Student: The kinetic estimate of diffusion and viscosity in dissipative particle dynamics (DPD) sets the pair distribution function to g(r) = 1. But the beads repel one another, so their positions are correlated. Where is g = 1 used, and what changes without it?

Lecturer: Take N beads of mass m in a large periodic volume V, forming a homogeneous, isotropic fluid of number density ρ = N/V at temperature T. Time is continuous, and k is Boltzmann's constant. For two beads i and j at distance r, let e be the unit vector from j to i, v_ij = v_i − v_j their relative velocity, and s = r/r_c, where r_c is the cutoff. The weight of the random force is w_R = 1 − s for s < 1 and zero beyond, and the weight of the friction is w = w_R². The force of j on i is

F_ij = (a w_R − γ w e·v_ij + √(2γkT) w_R ξ_ij) e.

Here a ≥ 0 is the repulsion strength, γ is the friction coefficient, and the ξ_ij = ξ_ji are unit white noises, independent for different pairs. These amplitudes satisfy the fluctuation–dissipation relation, so the canonical distribution is stationary. Its pair potential is

u(r) = ε kT w(r), with ε = a r_c/(2kT).

I write [φ] for the integral of a function φ over all space.

Student: Then the force on a bead depends on the positions and velocities of all its neighbours. How do you get a single drag coefficient from that?

Lecturer: From the initial slope of the velocity autocorrelation function. In the canonical state the velocities are independent of the positions and of each other, and later noise is independent of the initial velocity. The repulsion, the noise and the v_j part of the friction therefore drop out of that slope. The mean number of neighbours in a volume element is ρ g d³r, and the square of a component of e averages to 1/3. The normalised correlation thus starts as 1 − Γt, with

Γ = γρ [w g]/(3m).  (1)

My first premise is that it continues as exp(−Γt). The Green–Kubo formula then gives D = kT/(mΓ).

For the viscosity take the kinetic momentum flux J = m Σ v_x v_y, summed over beads, whose mean square is N(kT)². Each of its two velocity factors is damped at the rate Γ, so its correlation starts to decay at 2Γ. I extend the premise of exponential decay to J. Integrating the correlation over time and dividing by VkT gives the shear viscosity ρkT/(2Γ). Division by mρ gives a kinematic viscosity D/2.

Student: That counts the momentum which the beads carry with them. The friction also passes momentum from bead to bead.

Lecturer: Impose a flow along x with velocity Gy, where G is a small shear rate. A pair then has the mean value e·v_ij = G r e_x e_y. Multiply the x component of its friction force by the separation r e_y, and sum over pairs with the density ρ²g/2. Since e_x² e_y² averages to 1/15, the shear stress is γρ²G [r² w g]/30. Its contribution to the kinematic viscosity is

ν_D = γρ [r² w g]/(30m).  (2)

My second premise is that ν = D/2 + ν_D, with the equilibrium g in (2) and with the stress of the repulsive forces left out. The third premise is g = 1, and it enters through the two integrals in (1) and (2). With [w] = 2πr_c³/15 and [r² w] = 4πr_c⁵/105 it gives

D₀ = 45kT/(2πγρr_c³),  ν_D0 = 2πγρr_c⁵/(15·105 m).  (3)

Now keep the first two premises and drop the third. Define R₀ = [w g]/[w] and R₂ = [r² w g]/[r² w]. The transport coefficients and the Schmidt number Sc = ν/D become

D = D₀/R₀,  ν = D₀/(2R₀) + ν_D0 R₂,  Sc = 1/2 + S₀R₀R₂,  (4)

where S₀ = ν_D0/D₀ = (2πγρr_c⁴)²/(45·15·105 m kT).

Student: What does g = 1 give for a coarse-grained liquid methane?

Lecturer: Let one bead stand for one molecule, with m = 16.04 amu, at T = 110 K. Assume a density ρ = 16 nm⁻³ and the reduced parameters n = ρr_c³ = 3, a r_c/(kT) = 25 and γr_c/√(mkT) = 4.5. Because these four values are assumed, the results belong to the model and not to real methane. They give r_c = 0.572 nm, γ = 5.00 × 10⁻¹⁴ kg/s and ε = 12.5. With g = 1 the drag rate is Γ₀ = 0.786 ps⁻¹, and

D₀ = 7.25 × 10⁻⁸ m²/s,
ν_D0 = 7.36 × 10⁻⁹ m²/s,
ν = 4.36 × 10⁻⁸ m²/s,
Sc = 0.602.

Student: Then I can correct it at once. I put g = exp(−εw) ≈ 1 − εw. The integrals are [w²]/[w] = 2/7 and [r² w²]/[r² w] = 1/6, so

R₀ = 1 − 2ε/7,  R₂ = 1 − ε/6.  (5)

But for your model that makes R₀ = −2.57, and a negative drag contradicts (1).

Lecturer: You kept the direct interaction of the pair and left out the interactions passed on by other beads. Each intermediate bead brings a factor of order

λ = εz, where z = ρ[w] = 2πn/15.

Equation (5) is the leading term when both ε and λ are small. Our model has z = 1.26 and λ = 15.7. So hold λ fixed and expand in 1/n, which makes ε = λ/z a quantity of order 1/n.

In the Mayer cluster expansion of h = g − 1, each bond is exp(−εw) − 1, or −εw to leading order, and carries a factor 1/n. Each bead that is integrated over carries a factor n. A graph that connects the two fixed beads and p integrated ones has at least p + 1 bonds. The terms of order 1/n are those with p + 1 bonds, and among the graphs of h these are the simple chains. A chain is either one bond or one bond followed by another chain, so their sum obeys

h = −εw − ρε (w ∗ h),  (6)

where ∗ denotes convolution. The first term is your correction. The second is the potential of the neighbours that the fixed bead has displaced, in units of −kT.

Student: Equation (6) has h on both sides, and I need two integrals over it.

Lecturer: Take Fourier transforms, with wave number q/r_c. The transform of w is [w] f(q), and that of r² w is [r² w] f₂(q), where

f(q) = 30 ∫₀¹ s²(1 − s)² (sin qs)/(qs) ds = 60(2q + q cos q − 3 sin q)/q⁵,

f₂(q) = 105 ∫₀¹ s⁴(1 − s)² (sin qs)/(qs) ds = 210((q³ − 36q) cos q + (60 − 9q²) sin q − 24q)/q⁷.

Both tend to 1 as q → 0. The convolution becomes a product, and the transform ĥ of h follows:

ρĥ(q) = −λf/(1 + λf).  (7)

The structure factor at q = 0 is then 1 + ρĥ(0) = 1/(1 + λ). By the compressibility relation this equals ρkTκ_T, with κ_T the isothermal compressibility. At given ρ and T, holding λ fixed therefore holds the compressibility fixed to leading order.

Student: Your f contains sines and cosines. If it turns negative, a large λ can make the denominator vanish.

Lecturer: The sign of f is that of q − 3 sin q/(2 + cos q). This function is zero at q = 0, and its derivative is (1 − cos q)²/(2 + cos q)², which is non-negative. Hence f ≥ 0, and the denominator is at least 1. Parseval's theorem now turns [w h] and [r² w h] into integrals over q, and the first correction is

R₀ = 1 − A/n,  R₂ = 1 − B/n,  (8)

A = (1/(2π²)) ∫₀^∞ q² f · λf/(1 + λf) dq,

B = (1/(2π²)) ∫₀^∞ q² f₂ · λf/(1 + λf) dq.

For small λ these tend to A = 15λ/(7π) and B = 5λ/(4π), which returns your equation (5). To first order in 1/n, equation (4) says that D changes by the fraction +A/n, ν_D by the fraction −B/n, and Sc by the amount −S₀(A + B)/n.

Student: And how large is that in the methane model?

Lecturer: Numerical integration at λ = 15.7 gives A = 1.37 and B = 0.392. So R₀ = 0.542 and R₂ = 0.869: the drag falls by 46 percent and the frictional viscosity by 13 percent. The two integrals sample different distances. The radial weight s²(1 − s)² of the drag peaks at s = 1/2, and the weight s⁴(1 − s)² of the viscosity peaks farther out, at s = 2/3. Inserting R₀ and R₂ into (4) without further expansion gives

D = 1.34 × 10⁻⁷ m²/s,
ν_D = 6.40 × 10⁻⁹ m²/s,
ν = 7.33 × 10⁻⁸ m²/s,
Sc = 0.548.

The total viscosity rises, because the gain in D/2 exceeds the loss in ν_D.

Student: I don't trust those digits. You have D/D₀ = 1/(1 − A/n) = 1.85, but to the same order I could write 1 + A/n = 1.46. And is your g even positive?

Lecturer: The two forms differ at order 1/n², so a first-order calculation does not decide between them. For the sign of g, note that ĥ is nowhere positive, so the inverse transform h takes its most negative value at r = 0. Putting r = 0 in (6) and using [w h] = −[w]A/n gives

g(0) = 1 − (λ/n)(15/(2π) − A).  (9)

The first-order g is therefore non-negative everywhere when n ≥ λ(15/(2π) − A), which is 15.9 at our λ. At n = 3 equation (9) gives g(0) = −4.30. A pair distribution cannot be negative, so the higher orders must change g substantially at short distance in this model.

Student: Then what do you know at this n? The higher orders might even reverse the sign of the correction.

Lecturer: For the drag, and hence for D, they cannot, because the friction weight and the potential have the same shape. Let W be the sum of w over all pairs. The potential energy is εkTW, so a configuration has the canonical weight exp(−εW). The mean of W is Nρ[w g]/2 = NzR₀/2. Differentiating the canonical average gives

d⟨W⟩/dε = −(⟨W²⟩ − ⟨W⟩²) ≤ 0.

Since R₀ = 1 at ε = 0, it follows that R₀ ≤ 1 for every repulsion strength.

There is a lower bound too. Sum w over all ordered pairs i, j, including i = j, where w = 1. The sum is N + 2W. In the Fourier series of the periodic box it is also a sum over wave vectors K of the terms

([w]/V) f(Kr_c) |Σ_j exp(iK·r_j)|².

Every term is non-negative because f ≥ 0, and the term K = 0 equals Nz. So N + 2W ≥ Nz in each configuration. Together the two results give

1 − 1/z ≤ R₀ ≤ 1.  (10)

Neither bound uses the expansion. The first-order result (8) lies between them: λf/(1 + λf) is below 1, so A is below the integral of q²f/(2π²), which is 15/(2π), and hence A/n < 1/z. In the methane model, (10) places D/D₀ between 1 and 4.90.

Student: That is a wide interval. Can the same liquid be modelled so that the correction is pinned down?

Lecturer: Assume a second model with twice the cutoff and the same m, T and ρ, and divide both ε and γ by 8. This leaves λ, Γ₀ and D₀ unchanged, and with λ also A and B. It raises n to 24 and multiplies ν_D0 by 4. Now (9) gives g(0) = 0.34, so the first-order g is positive everywhere. The drag falls by 5.7 percent and ν_D by 1.6 percent. Your two forms of D/D₀ become 1.061 and 1.057, and (10) confines that ratio between 1 and 1.110. The Schmidt number moves from 0.906 to 0.877.

The interval that (10) allows for D/D₀ narrows towards 1 as n grows, as you can see in the plot of this ratio against n at fixed λ = 15.7. Your two first-order forms both lie inside it. They are well apart at the first model, n = 3, and almost coincide at the second, n = 24.

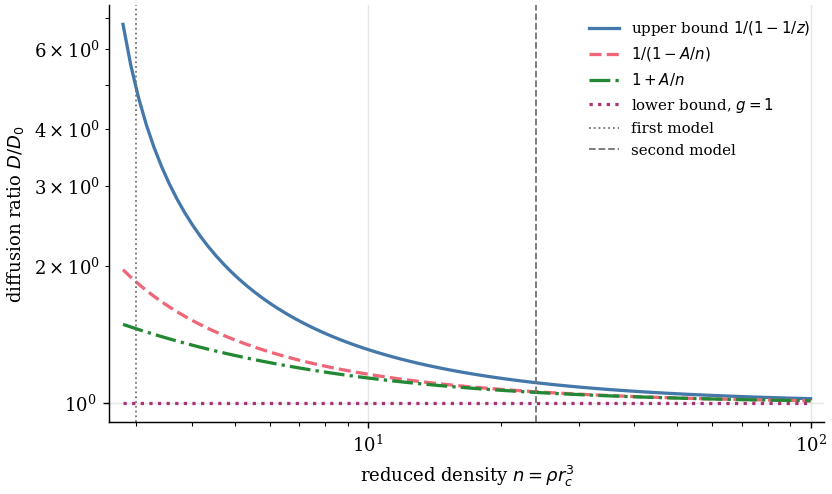

Student: Back in the first model, D can change by a large factor. Does a Schmidt number of order 1 survive there without the expansion?

Lecturer: It does. Since w vanishes beyond r_c and the true g is non-negative, [r² w g] ≤ r_c² [w g]. With [r² w] = (2/7) r_c² [w], this reads R₂ ≤ 7R₀/2. Combining it with R₀ ≤ 1 in (4) gives

1/2 ≤ Sc ≤ 1/2 + 7S₀/2.

For the first methane model the upper limit is 0.855, against 0.602 with g = 1 and 0.548 with the first correction. Under the two premises we kept, exponential decay of the correlations and a viscosity made of the kinetic and frictional parts, setting g = 1 gives a lower bound on D, and the Schmidt number of this model stays between 1/2 and 1 for every strength of the repulsion at which it is a homogeneous fluid.